# Total pressure over a binary melt: limits and scaling

## Premises and result

A binary metal melt in an evaporation source is in equilibrium with its own ideal monatomic vapour at fixed temperature $T$. Let $x$ and $y$ be the mole fractions of component 2 in melt and vapour, $p_1=(1-y)P$ and $p_2=yP$ the partial pressures, $p_i^s$ the saturation pressures of the pure melts, and $V$ the molar volume of the melt.

The Gibbs–Duhem equation is $(1-x)\,d\mu_1+x\,d\mu_2=V\,dP$. With $d\mu_i=RT\,d\ln p_i$ it becomes

$$(1-x)\,d\ln p_1+x\,d\ln p_2=\varepsilon\,d\ln P,\qquad \varepsilon=\frac{PV}{RT}.$$

Inserting $p_1$ and $p_2$ gives the coexistence equation

$$\frac{d\ln P}{dy}=\frac{1}{1-\varepsilon}\,\frac{y-x}{y(1-y)} .$$

For $\varepsilon\to0$ the first relation is the Duhem–Margules equation,

$$\frac{d\ln p_1}{d\ln(1-x)}=\frac{d\ln p_2}{d\ln x}\equiv\Lambda .$$

Since $d\ln(p_2/p_1)=dy/[y(1-y)]$, it follows that

$$\frac{d\ln P}{dx}=\Lambda\,\frac{y-x}{x(1-x)} .$$

Where $\Lambda>0$, an interior extremum of $P(x)$ therefore has $y=x$. This is the azeotrope: removing equilibrium vapour leaves the melt composition unchanged.

## Dimensionless groups

As a model, take a regular solution with interaction energy $w$, so that $\ln\gamma_1=Ax^2$ and $\ln\gamma_2=A(1-x)^2$. The quantities $P,p_1^s,p_2^s,w,RT,V$ contain two independent dimensions, pressure and molar energy. They form four groups:

$$\frac{P}{p_1^s},\quad L=\ln\frac{p_2^s}{p_1^s},\quad A=\frac{w}{RT},\quad \varepsilon .$$

Component 2 is the more volatile one, so $L>0$. Except in the section on $\varepsilon$, $\varepsilon\to0$ from here on. Then

$$P=(1-x)e^{Ax^2}p_1^s+x\,e^{A(1-x)^2}p_2^s,\qquad \Lambda=1-2Ax(1-x).$$

Because $2x(1-x)\le 1/2$, $\Lambda>0$ at every composition if $A<2$.

## Small $x$: the initial slope

Let $s=d\ln P/dx$ at $x=0$. Near this end the coexistence equation reads $dx/dy=(y-x)/(sy)$, with solution

$$x=\frac{y}{1+s}+C\,y^{-1/s}.$$

If $s>0$, the condition $x\to0$ as $y\to0$ forces $C=0$. Hence $y\to(1+s)x$ and

$$\gamma_2^\infty=\frac{p_1^s+(dP/dx)_0}{p_2^s}.$$

Integrating from a rising end up to the azeotrope gives $y(x)$ from $P(x)$ alone, and then the activities $a_1=(1-y)P/p_1^s$ and $a_2=yP/p_2^s$.

In the model, with $k=e^{L+A}$,

$$\frac{P}{p_1^s}=1+(k-1)x-A(2k-1)x^2+O(x^3).$$

For $A>0$ and $k>1$ the linear and quadratic terms are equal in size at $x_\times=(k-1)/[A(2k-1)]$.

## Small and large $A$

**Small $|A|$.** Raoult's law gains a term linear in $A$:

$$P=(1-x)p_1^s+xp_2^s+Ax(1-x)\left[xp_1^s+(1-x)p_2^s\right]+O(A^2).$$

**Crossover at $|A|=L$.** The sign of $y-x$ is that of $L+A(1-2x)$. For $A<2$, an azeotrope exists if $|A|>L$, at

$$x_{az}=\frac12+\frac{L}{2A}.$$

For $L<A<2$ it is a pressure maximum, with

$$\ln\frac{P_{az}}{p_2^s}=A(1-x_{az})^2=\frac1A\left(\frac{A-L}{2}\right)^2.$$

Just above threshold, $1-x_{az}$ grows linearly in $A-L$ and $\ln(P_{az}/p_2^s)$ quadratically.

**Large $A$.** For $A>2$ the melt splits into phases at $x_b$ and $1-x_b$, where $\ln[(1-x_b)/x_b]=A(1-2x_b)$. For $A\gg1$, $x_b\simeq e^{-A}$. Both activities equal $(1-x_b)e^{Ax_b^2}$, so inside the gap

$$P\simeq(1-e^{-A})(p_1^s+p_2^s).$$

## Small and large $L$

For $L\ll A<2$ the azeotrope moves to $x=1/2$, and

$$P_{az}=\sqrt{p_1^sp_2^s}\;\exp\left[\frac12\left(\frac{A}{2}+\frac{L^2}{2A}\right)\right],$$

where the $L^2$ term is the leading correction to the geometric-mean form.

For $L\gg1$ at fixed $A<2$ and fixed $x>0$, the vapour is nearly pure component 2:

$$1-y\simeq\frac{1-x}{x}\,e^{-L-A(1-2x)}.$$

The crossover $y=1/2$ lies at $x\simeq e^{-(L+A)}$.

## Small and large $\varepsilon$

For $\varepsilon\ll1$ the slope $d\ln P/dy$ at given $x,y$ is multiplied by $1+\varepsilon$. As $\varepsilon\to1$ the factor $1/(1-\varepsilon)$ diverges. The crossover pressure is $P_\times=RT/V$, where melt and ideal vapour have equal molar volumes.

## Numbers for a model melt

At $T=$ 1400 K, the assumed parameters are $p_1^s=$ 2 Pa, $p_2^s=$ 3 Pa, $w=$ 12 kJ/mol and $V=$ 10 cm³/mol.

| Quantity | Value |
|---|---|
| $L$ | 0.405 |
| $A$ | 1.03 |
| $w$ at the azeotrope threshold, $RTL$ | 4.72 kJ/mol |
| $w$ at the demixing threshold, $2RT$ | 23.3 kJ/mol |
| $x_{az}$ | 0.697 |
| $P_{az}$ | 3.30 Pa |
| $(dP/dx)_0$ | 6.41 Pa |
| $\gamma_2^\infty$ | 2.80 |
| $x_\times$ | 0.420 |
| $\varepsilon$ at $P_{az}$ | 2.83 × 10⁻⁹ |
| $P_\times$ | 1.16 GPa |

Here $L<A<2$, so this model melt is miscible and has a pressure maximum. Replacing the initial slope by the secant from $x=0$ to $x=$ 0.01 gives $\gamma_2^\infty=$ 2.75. This is below the value in the table because the quadratic term is negative.

The crossover at $|A|=L$ is illustrated by the total pressure $P(x)$ for $A=0$, $A=L$ and the model melt's $A=$ 1.03, with $p_1^s=$ 2 Pa and $p_2^s=$ 3 Pa held fixed. At the threshold the curve becomes level just as it reaches pure component 2; for the model melt the maximum has moved inside, to $x_{az}=$ 0.697.

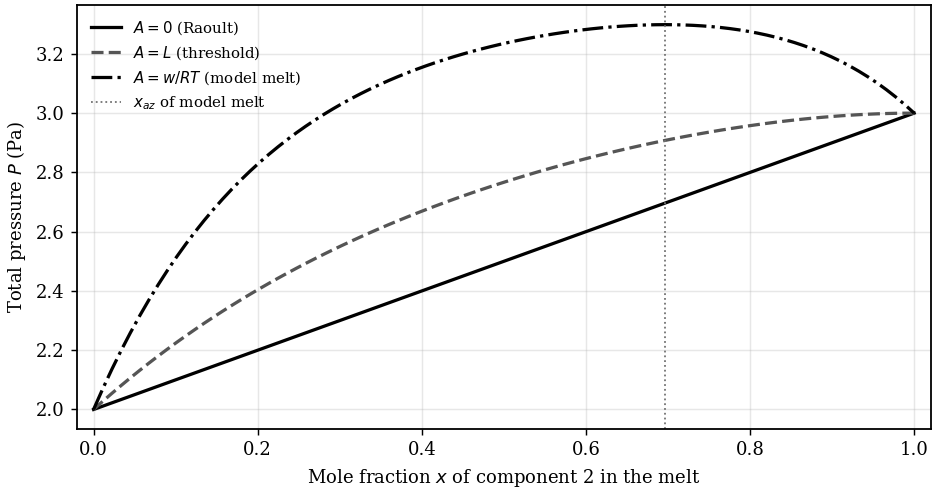

